# Sum rules for transcapacitances of a fin transistor

**Convention.** $Q_i$ is the quasi-static charge assigned to terminal $i$, and $C_{ij}=\partial Q_i/\partial V_j$ with the other terminal voltages fixed. Off-diagonal entries get no extra minus sign.

**Result.** If gate, source and drain (G, S, D) hold all voltage-dependent charge, and the charges depend on no other potential, every row and column of the $3\times3$ matrix sums to zero. Four entries are then independent. If the substrate B carries charge that varies with the voltages, the zero sums belong to the $4\times4$ matrix.

## 1. Model fin

n-channel silicon fin, channel from $x=0$ (source) to $x=L$ (drain). Premises:

- Each gated face is a parallel plate, with corners left out. The substrate couples to the channel through a charge-free silicon neck, also a parallel plate.
- Each cross-section has one channel potential $V(x)$, with $V(0)=V_S$ and $V(L)=V_D$.
- Strong inversion along the whole channel, drift current, constant mobility.
- $V_0$ and $V_1$ are constant offsets of gate and substrate.

Charges per length, with $r=c_b/c_g$:

- gate: $c_g(V_G-V_0-V)$
- substrate: $c_b(V_B-V_1-V)$
- channel: $-c_g u$, where $u=V_G-V_0-V+r(V_B-V_1-V)$

The three add to zero. Write $a=u(0)$, $b=u(L)$, $C=c_gL$.

**Profile.** The current $\mu c_g u\,dV/dx$ is the same at every $x$, and $dV=-du/(1+r)$. So $u^2$ is linear in $x$:

$$u^2=a^2-(a^2-b^2)\,x/L .$$

**Partition.** Channel charge at $x$ goes to the drain with weight $x/L$ and to the source with weight $1-x/L$ (Ward–Dutton). Integration over the profile gives $Q_D=-Cg$, $Q_S=-Ch$, with

$$g=\frac{2(2a^3+4a^2b+6ab^2+3b^3)}{15(a+b)^2},\qquad h(a,b)=g(b,a),$$

$$f=g+h=\langle u\rangle=\frac{2(a^2+ab+b^2)}{3(a+b)} .$$

Subscripts $a$, $b$ on $f,g,h$ denote partial derivatives:

$$f_a=\frac{2a(a+2b)}{3(a+b)^2},\quad g_a=\frac{4a(a^2+3ab+b^2)}{15(a+b)^3},\quad g_b=\frac{2b(8a^2+9ab+3b^2)}{15(a+b)^3}.$$

Exchanging $a$ and $b$ gives $f_b$, $h_b$ and $h_a$, in that order.

**Numbers.**

- Fin height 45 nm, width 6 nm, channel length 100 nm.
- Gate dielectric 1 nm thick, with assumed relative permittivity 3.9.
- Neck length 100 nm, assumed.
- Silicon static dielectric constant 11.7 (compiled value, Ioffe Institute, 300 K).
- Bias: $V_S=0$, $V_D=$ 0.2 V, $V_G-V_0=$ 0.4 V, $V_B=V_1$.

With $H$, $W$ the fin height and width, $t$ the dielectric thickness and $d$ the neck length,

$$c_g=\varepsilon_0\varepsilon_{ox}\frac{2H+W}{t},\qquad c_b=\varepsilon_0\varepsilon_{Si}\frac{W}{d}.$$

This gives $C=$ 332 aF and $r=$ 0.00187. All capacitances below are the model's.

**Task.** Four entries are given. Complete the G, S, D matrix.

| Entry | Formula | Value (aF) |
|---|---|---|
| $C_{GS}$ | $-Cf_a$ | -196.506 |
| $C_{GD}$ | $-Cf_b$ | -122.655 |
| $C_{DS}$ | $C(1+r)g_a$ | 72.202 |
| $C_{DD}$ | $C(1+r)g_b$ | 86.852 |

## 2. Attempt — WRONG

**W1.** The terminals are G, S and D. Hence $Q_G+Q_S+Q_D$ is constant, and a common shift of $V_G,V_S,V_D$ changes no charge.

**W2.** Hence each row and each column of the $3\times3$ matrix sums to zero.

**W3.** Completion (superscript w for wrong):

$$C_{GG}^{w}=-(C_{GS}+C_{GD}),\qquad C_{DG}^{w}=-(C_{DS}+C_{DD}),$$

$$C_{SS}^{w}=-(C_{GS}+C_{DS}),\qquad C_{SD}^{w}=-(C_{GD}+C_{DD}),$$

$$C_{SG}^{w}=C_{GS}+C_{GD}+C_{DS}+C_{DD}.$$

**Wrong answer:** $C_{SS}^{w}=$ 124.305 aF, $C_{SD}^{w}=$ 35.803 aF, and likewise for the other three.

## 3. Symptom

The completed matrix has zero sums by construction, so adding up its own entries cannot expose the error. Test it against the charges.

Move $V_S$ by ±1 mV about the bias point, with $V_G,V_D,V_B$ fixed. Integrate the charges over the profile each time. The change of $Q_G+Q_S+Q_D$, divided by the change of $V_S$, is 0.368 aF. W2 demands zero.

The missing charge sits on the substrate:

$$\frac{\partial(Q_G+Q_S+Q_D)}{\partial V_S}=-C_{BS}=rCf_a>0 .$$

## 4. Faulty line

**W1.** Its terminal list omits B, which breaks both halves of the line:

- Neutrality reads $Q_G+Q_S+Q_D=-Q_B+\text{const}$, and $Q_B$ varies with the voltages.
- Shifting $V_G,V_S,V_D$ at fixed $V_B$ changes the voltage across the neck. It is not a common shift of all terminals.

A constant $Q_B$ would leave the column sums at zero. The derivatives of $Q_B$ do the damage there, and the dependence of the other charges on $V_B$ does it in the rows.

## 5. Mended derivation

**Columns.** All field lines run between the listed terminals and their assigned charges, and any fixed charge is constant. Then $\sum_iQ_i=\text{const}$ over G, S, D, B. Differentiate with respect to $V_j$:

$$\sum_{i}C_{ij}=0 .$$

**Rows.** Adding the same $\delta$ to all four voltages leaves every potential difference, and so every $Q_i$, unchanged. Differentiate with respect to $\delta$:

$$\sum_{j}C_{ij}=0 .$$

**What remains for the G, S, D block:**

$$C_{iG}+C_{iS}+C_{iD}=-C_{iB},\qquad C_{Gj}+C_{Sj}+C_{Dj}=-C_{Bj}.$$

**Count.** For $n$ terminals, choose an $(n-1)\times(n-1)$ block freely. Row sums fix the missing column and column sums the missing row. Both routes give the same corner entry, the sum over the block. So $(n-1)^2$ entries are independent: four for three terminals, nine for four. The four given entries do not suffice here.

**Substrate entries.** Put $V=(V_G-V_0+r(V_B-V_1)-u)/(1+r)$ into the gate and substrate charges and integrate:

$$Q_G=\frac{C}{1+r}\left[r(V_G-V_0-V_B+V_1)+f\right],$$

$$Q_B=\frac{rC}{1+r}\left[V_B-V_1-V_G+V_0+f\right].$$

Both $a$ and $b$ change by $1$ per unit of $V_G$ and by $r$ per unit of $V_B$. Further, $\partial a/\partial V_S=\partial b/\partial V_D=-(1+r)$. With

$$1-f_a-f_b=\frac{(a-b)^2}{3(a+b)^2}$$

the entries are

$$C_{GB}=C_{BG}=-\frac{rC}{1+r}\,\frac{(a-b)^2}{3(a+b)^2},$$

$$C_{BS}=-rCf_a,\quad C_{BD}=-rCf_b,\quad C_{DB}=-rC(g_a+g_b),\quad C_{SB}=-rC(h_a+h_b).$$

**Right completion:**

$$C_{GG}=-(C_{GS}+C_{GD}+C_{GB}),\qquad C_{DG}=-(C_{DS}+C_{DD}+C_{DB}),$$

$$C_{SS}=-(C_{GS}+C_{DS}+C_{BS}),\qquad C_{SD}=-(C_{GD}+C_{DD}+C_{BD}),$$

$$C_{SG}=-(C_{SS}+C_{SD}+C_{SB}).$$

For the source row this gives $C_{SS}=C(1+r)h_a$, $C_{SD}=C(1+r)h_b$ and $C_{SG}=-C(h_a+h_b)$, the direct derivatives of $Q_S=-Ch$.

**A trap.** At $V_D=V_S$, $a=b$ and $C_{GB}=0$. The gate row then passes the three-terminal test, while the source column still misses zero by $rC/2$. One good row does not clear the matrix.

**Substrate tied to source.** If $V_B-V_S$ is held constant, merge the two: add row B to row S and column B to column S. The resulting $3\times3$ matrix has zero sums for any $r$. Its source charge is $Q_S+Q_B$.

**Reciprocity.** Take the three-terminal limit $r=0$. The antisymmetric part $A_{ij}=C_{ij}-C_{ji}$ also has zero row sums, so

$$A_{GD}=A_{DS}=A_{SG}.$$

The sum rules leave this one number free. In the model it is

$$A_{GD}=C(g_a-h_b)=\frac{4C}{15}\,\frac{(a-b)(a^2+3ab+b^2)}{(a+b)^3}.$$

It vanishes at $V_D=V_S$ and is positive for $V_D>V_S$. Zero sums therefore do not imply $C_{ij}=C_{ji}$ under drain bias.

## 6. Size of the error

Subtract the right completion from W3:

| Entry | Error $C^w-C$ | Wrong (aF) | Right (aF) | Error (aF) | Relative (%) |
|---|---|---|---|---|---|
| $C_{GG}$ | $C_{GB}$ | 319.161 | 319.185 | -0.023 | −0.0072 |
| $C_{DG}$ | $C_{DB}$ | -159.054 | -158.756 | -0.298 | 0.19 |
| $C_{SS}$ | $C_{BS}$ | 124.305 | 124.673 | -0.368 | −0.30 |
| $C_{SD}$ | $C_{BD}$ | 35.803 | 36.033 | -0.230 | −0.64 |
| $C_{SG}$ | $C_{SB}-C_{BS}-C_{BD}$ | -160.108 | -160.405 | 0.298 | −0.19 |

Call the substrate coupling negligible if each completed entry is right to within 1 %. The model fin meets this at the stated bias. The largest relative error is that of $C_{SD}$:

$$\left|\frac{C_{SD}^{w}-C_{SD}}{C_{SD}}\right|=\frac{r}{1+r}\,\frac{f_b}{h_b}=\frac{5r}{2(1+r)}\left(1+\frac{a^2}{a^2+3ab+b^2}\right).$$

At fixed $r$ it grows from $3r/(1+r)$ at $b=a$ towards $5r/(1+r)$ as $b\to0$. For this fin the upper limit is 0.94 %, so $C_{SD}$ stays within the tolerance for every $0<b\le a$.

The growth of the relative error of $C_{SD}$ as $b$ falls from $a$ towards zero is plotted against the drain voltage for neck lengths of 50, 75 and 100 nm, with $V_S=0$, $V_G-V_0=$ 0.4 V, $V_B=V_1$ and the other fin data held fixed. The curve for the longest neck stays below the tolerance, the middle one crosses it as $V_D$ rises, and the one for the shortest neck lies above it throughout.

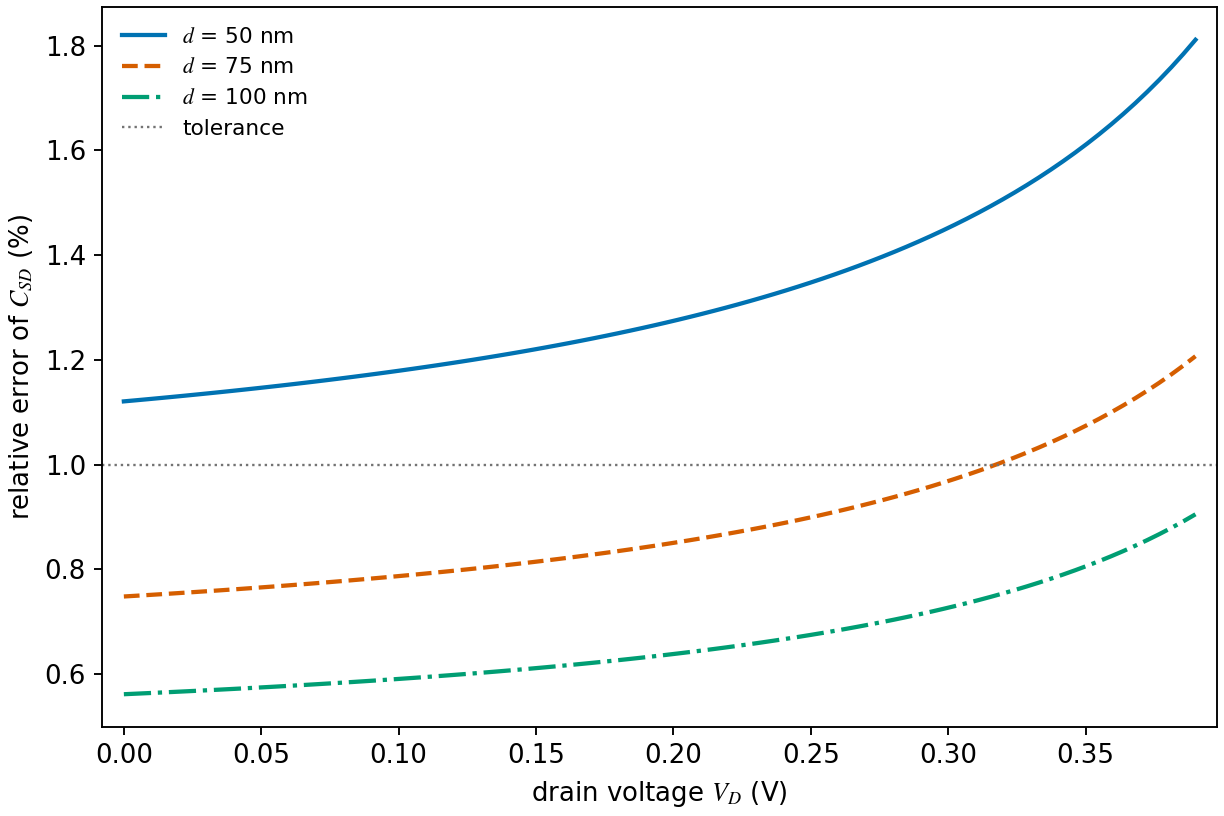

The three-terminal rules thus serve this fin at the stated tolerance because $r$ is small. The number of terminals drawn in the circuit does not justify them.